# How short must two released polysilicon plates be so that a thin liquid film cannot keep them joined over a finite length?

I have two parallel polysilicon plates, one above the other. Both are clamped at the same end and free at the other, and the sacrificial oxide around them has been removed. At rest the gap between them is $d$. After the rinse the free ends have come together, and the last of the liquid is a thin wetting film between the joined parts.

I would like to know at what distance $s$ from the clamps the joined part begins, given the bending stiffness $B$ per width, the surface tension $\gamma$ and the contact angle $\theta$. How does this give a plate length below which the film cannot keep a joined part of finite length? And if the plates are longer than that, does the joined state also have a lower energy than the open one?

---

## Answer

The joined part begins at the distance $s_j$ given by

$$
s_j^4=\frac{9\,B\,d^2}{2\gamma\cos\theta}.
$$

On plates of length $L\le s_j$ the film cannot keep a joined zone of finite length. On plates with $L>s_j$ it can. The joined state has a lower energy than the open one when $L>\tfrac43 s_j$, so the two thresholds differ. The derivation minimises the sum of bending energy and surface energy.

### Premises and conventions

1. The coordinate $x$ runs along the plates from the clamps at $x=0$ to the free ends at $x=L$. The state is uniform along the width, and all energies are per unit width.
2. The plates are identical, linearly elastic, and straight and free of stress at rest. Slopes are small, so the curvature of a plate with displacement $u(x)$ is $u''(x)$. The midplanes do not stretch. Weight is left out.
3. The film has a fixed volume $V$ per width. It lies between the plates from $x=s$ to $x=L$, and all other plate faces are dry.
4. The film is thin in this sense: the limit $V\to0$ is taken at fixed $d$, $L$ and $s<L$.
5. The solid surface energies $\gamma_{SV}$ (dry) and $\gamma_{SL}$ (wet) do not depend on strain. Young's equation $\gamma_{SV}-\gamma_{SL}=\gamma\cos\theta$ holds, with $0\le\theta<\pi/2$.
6. There is no adhesion between the solids apart from the action of the film.

The stiffness $B$ is defined by the bending energy $\tfrac12B(u'')^2$ per area of one plate.

### Step 1: what the thin film demands of the plates

Let $u_1$ and $u_2$ be the displacements of the lower and upper plate, both counted positive upwards. The gap is

$$
g(x)=d-D(x),\qquad D=u_1-u_2 .
$$

The plates cannot pass through each other, so $g\ge0$. The liquid fills the gap between $s$ and $L$, so

$$
\int_s^L g\,dx=V .
$$

In the limit $V\to0$ a continuous, non-negative gap has a vanishing integral. It must therefore vanish at every point of the wet zone:

$$
D(x)=d\qquad\text{for } s\le x\le L .
$$

This is the joined zone. A plate with finite bending energy has no kink, so $D$ and $D'$ are continuous at $x=s$. The clamps fix displacement and slope at $x=0$. Together,

$$
D(0)=0,\quad D'(0)=0,\quad D(s)=d,\quad D'(s)=0 .
$$

### Step 2: how the two plates share the gap

Besides the difference $D$, take the sum $S=u_1+u_2$. From $a^2+b^2=\tfrac12\left[(a+b)^2+(a-b)^2\right]$, the bending energy of both plates is

$$
U_b=\frac B2\int_0^L\left[(u_1'')^2+(u_2'')^2\right]dx
=\frac B4\int_0^L\left[(S'')^2+(D'')^2\right]dx .
$$

The film constrains $D$ and leaves $S$ free. The term in $S$ is never negative, and it is zero when $S''=0$. With $S(0)=S'(0)=0$ at the clamps this gives $S=0$ everywhere. Hence

$$
u_1=\frac D2,\qquad u_2=-\frac D2 .
$$

Each plate covers half the gap, and the joined zone is straight. Since $D''=0$ there, only the stretch from $0$ to $s$ contributes to the bending energy.

### Step 3: the shape with the least bending energy

For a given $s$, we need the $D$ that minimises $\int_0^s(D'')^2dx$ under the four end conditions. Try a solution of $D''''=0$, which is a cubic. The conditions at $x=0$ remove its constant and linear terms, leaving $D=ax^2+bx^3$. The conditions at $x=s$ are

$$
as^2+bs^3=d,\qquad 2as+3bs^2=0 .
$$

The second gives $a=-\tfrac32bs$. Inserted in the first, it gives $b=-2d/s^3$ and then $a=3d/s^2$. So

$$
D_0(x)=d\left(3\frac{x^2}{s^2}-2\frac{x^3}{s^3}\right).
$$

To see that this is the minimum, add any smooth change $\eta(x)$ that respects the end conditions, which means $\eta=\eta'=0$ at both ends. Then

$$
\int_0^s(D_0''+\eta'')^2dx=\int_0^s(D_0'')^2dx+2\int_0^sD_0''\eta''\,dx+\int_0^s(\eta'')^2dx .
$$

Two integrations by parts turn the middle integral into

$$
\int_0^sD_0''\eta''\,dx=\Big[D_0''\eta'-D_0'''\eta\Big]_0^s+\int_0^sD_0''''\,\eta\,dx=0 .
$$

The last term is not negative, so no admissible change lowers the energy.

The shape also respects $g\ge0$. Its slope is $D_0'=6d\,x(s-x)/s^3\ge0$, so $D_0$ rises steadily from $0$ to $d$ and does not exceed $d$.

### Step 4: the bending energy

The second derivative is

$$
D_0''=\frac{6d}{s^2}\left(1-\frac{2x}{s}\right).
$$

With $\xi=x/s$,

$$
\int_0^s(D_0'')^2dx=\frac{36d^2}{s^3}\int_0^1(1-2\xi)^2d\xi=\frac{36d^2}{s^3}\cdot\frac13=\frac{12d^2}{s^3}.
$$

Multiplying by $B/4$ gives the bending energy of both plates:

$$
U_b(s)=\frac{3Bd^2}{s^3}.
$$

A joined zone that reaches closer to the clamps costs more bending energy.

### Step 5: the surface energy

The energy zero is the open state: straight, dry plates, with the liquid gathered in a compact drop. The perimeter of a drop with cross-section $V$ scales as $\sqrt V$, so its surface energy tends to zero in the thin-film limit.

In the joined state, two solid faces of length $L-s$ are wet instead of dry. The menisci at the two ends of the film span a gap that tends to zero, so their energy also tends to zero. What remains is

$$
U_s=-2(\gamma_{SV}-\gamma_{SL})(L-s)=-W(L-s),\qquad W=2\gamma\cos\theta .
$$

The factor 2 counts the two wetted faces. Because $\theta<\pi/2$, $W$ is positive, and a longer joined zone lowers the surface energy.

### Step 6: the equilibrium position of the front

The total energy is

$$
U(s)=\frac{3Bd^2}{s^3}-W(L-s).
$$

The film volume stays fixed while $s$ varies, so the film spreads or contracts with the joined zone. The derivatives are

$$
U'(s)=W-\frac{9Bd^2}{s^4},\qquad U''(s)=\frac{36Bd^2}{s^5}>0 .
$$

The first derivative vanishes at one positive value of $s$:

$$
\boxed{\,s_j=\left(\frac{9Bd^2}{2\gamma\cos\theta}\right)^{1/4}}
$$

Since $U''>0$, this is a minimum. If the front is displaced to either side, the energy rises and the front is driven back.

The same condition can be read at the front itself. Just before the joined zone, the curvature of each plate has the magnitude

$$
\kappa=\frac{|D_0''(s)|}{2}=\frac{3d}{s^2}.
$$

Therefore $9Bd^2/s^4=B\kappa^2$, and $U'(s)=0$ becomes

$$
B\kappa^2=2\gamma\cos\theta .
$$

The curvature at the equilibrium front is thus set by stiffness and wetting, whatever the gap. A wider gap needs a longer free stretch to reach that curvature.

### Step 7: why short plates keep no joined zone

Written with $s_j$, the derivative is

$$
U'(s)=W\left[1-\left(\frac{s_j}{s}\right)^4\right].
$$

A joined zone of finite length requires $s<L$. There are two cases.

**Plates with $L\le s_j$.** Every possible front position satisfies $s<s_j$, so $U'(s)<0$ throughout. The energy falls as the front moves towards the free ends, and no position is an equilibrium. The joined zone shrinks until the front reaches $s=L$. No joined zone of finite length is then left.

**Plates with $L>s_j$.** The position $s_j$ lies on the plates, and the energy has a minimum there. The film can hold a joined zone of length $L-s_j$.

So $s_j$ has two meanings: it is the distance from the clamps to the joined zone, and it is the plate length that must be exceeded for such a zone to persist.

### Step 8: is the joined state also lower in energy?

The definition of $s_j$ gives $3Bd^2=\tfrac13Ws_j^4$. The energy at the minimum is then

$$
U(s_j)=\frac{Ws_j}{3}-W(L-s_j)=W\left(\frac43s_j-L\right).
$$

The open state has zero energy. The joined state therefore lies below it when $L>\tfrac43s_j$. For $s_j<L<\tfrac43s_j$ it lies above the open state, but it is still a minimum with respect to the front position.

To peel such plates apart by moving the front slowly from $s_j$ to $L$, one must supply

$$
\Delta U=U(L)-U(s_j)=W\left(\frac{s_j^4}{3L^3}+L-\frac43s_j\right).
$$

This is positive for $L>s_j$, because $U'(s)>0$ between $s_j$ and $L$. It is the energy barrier along this peeling path.

### Step 9: from plate thickness to stiffness

For a numerical value, $B$ must be expressed through the thickness $t$. Take an isotropic plate with Young's modulus $E$ and Poisson's ratio $\nu$. Let it be wide enough that the strain along the width is zero, and let the stress normal to the plate vanish. Hooke's law then gives a stress along the width of $\nu\sigma_x$, and

$$
\varepsilon_x=\frac{\sigma_x-\nu(\nu\sigma_x)}{E}=\frac{1-\nu^2}{E}\,\sigma_x .
$$

At height $y$ above the midplane, a curvature $\kappa$ produces a strain of magnitude $|y|\kappa$. The energy per area is

$$
\frac12\,\frac{E}{1-\nu^2}\,\kappa^2\int_{-t/2}^{t/2}y^2\,dy=\frac12\,\frac{Et^3}{12(1-\nu^2)}\,\kappa^2,
$$

so that

$$
B=\frac{Et^3}{12(1-\nu^2)} .
$$

Hence $s_j$ grows as $t^{3/4}$ and as $d^{1/2}$, while it falls as $(\gamma\cos\theta)^{-1/4}$. Doubling the thickness lengthens $s_j$ by the factor $2^{3/4}$. Doubling the gap lengthens it by $2^{1/2}$, and halving the surface tension at a fixed contact angle by $2^{1/4}$.

The criterion can also be solved for the gap. Plates of given length $L$ cannot keep a joined zone of finite length if $s_j\ge L$, which means

$$
d\ge d_{\min}=\frac{L^2}{3}\sqrt{\frac{2\gamma\cos\theta}{B}} .
$$

### Numerical illustration: released polysilicon plates

Consider model polysilicon plates of thickness $t=$ 2 µm, separated by a gap $d=$ 2 µm after removal of the sacrificial oxide. The elastic parameters are assumed: $E=$ 160 GPa and $\nu=$ 0.2. The rinse liquid is a model liquid with an assumed surface tension of 0.07 N/m and an assumed contact angle of 30°. The results belong to this model.

The stiffness per width is

$$
B=\frac{Et^3}{12(1-\nu^2)}=1.11 × 10⁻⁷\ \text{N m},
$$

and the wetting energy per joined area is

$$
W=2\gamma\cos\theta=0.121\ \text{N/m}.
$$

The joining length follows as

$$
s_j=\left(\frac{9Bd^2}{W}\right)^{1/4}=75.8\ \text{µm},
$$

and the length at which joined and open states have equal energy is $\tfrac43s_j=$ 101 µm.

The steepest slope of each plate occurs at $x=s_j/2$ and equals $3d/(4s_j)=$ 0.0198. This is below $1/20$, in keeping with the small-slope premise.

Three plate lengths show the three cases. Energies are per width and relative to the open state.

| Plate length (µm) | Joined length (µm) | Energy $U(s_j)$ (µJ/m) | Peeling barrier $\Delta U$ (µJ/m) | Outcome |
|---:|---:|---:|---:|---|
| 60 | none | none | none | no joined zone of finite length persists |
| 90 | 14.2 | 1.34 | 0.489 | can stay joined, above the open state |
| 150 | 74.2 | −5.93 | 6.33 | can stay joined, below the open state |

For the plates of length 90 µm, the gap at which the joined zone shrinks to zero length is $d_{\min}=$ 2.82 µm, with thickness and liquid unchanged. The chosen gap of 2 µm is smaller, so these plates can stay joined.

Step 8 compares the joined and open states, and its two threshold lengths are plotted here against the gap, with the thickness held at 2 µm and the elastic parameters and liquid unchanged. Below the lower curve no joined zone of finite length persists; between the curves the plates can stay joined with an energy above the open state, and beyond the upper curve the joined state has the lower energy. The three plates of the table lie one in each region.

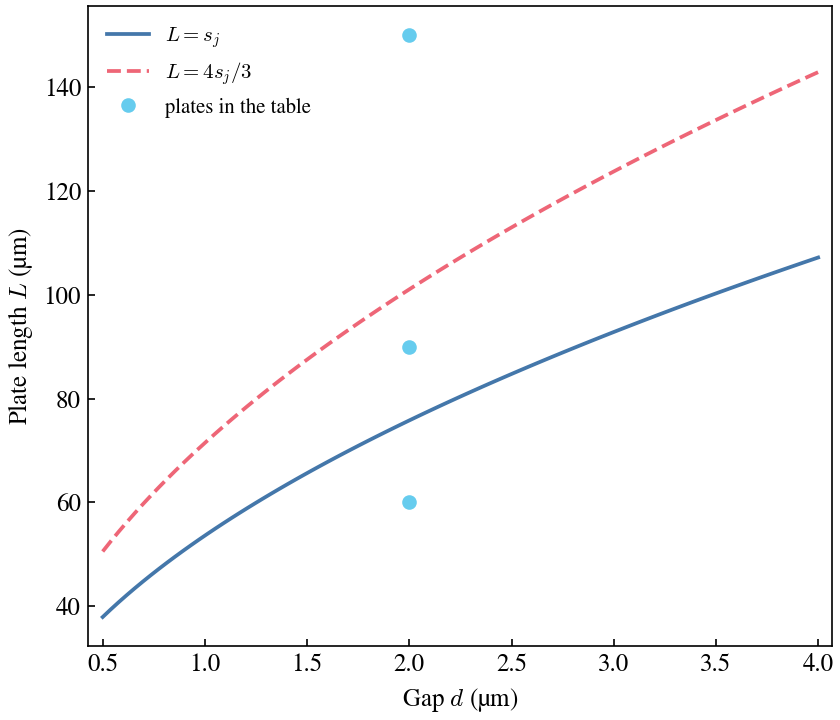

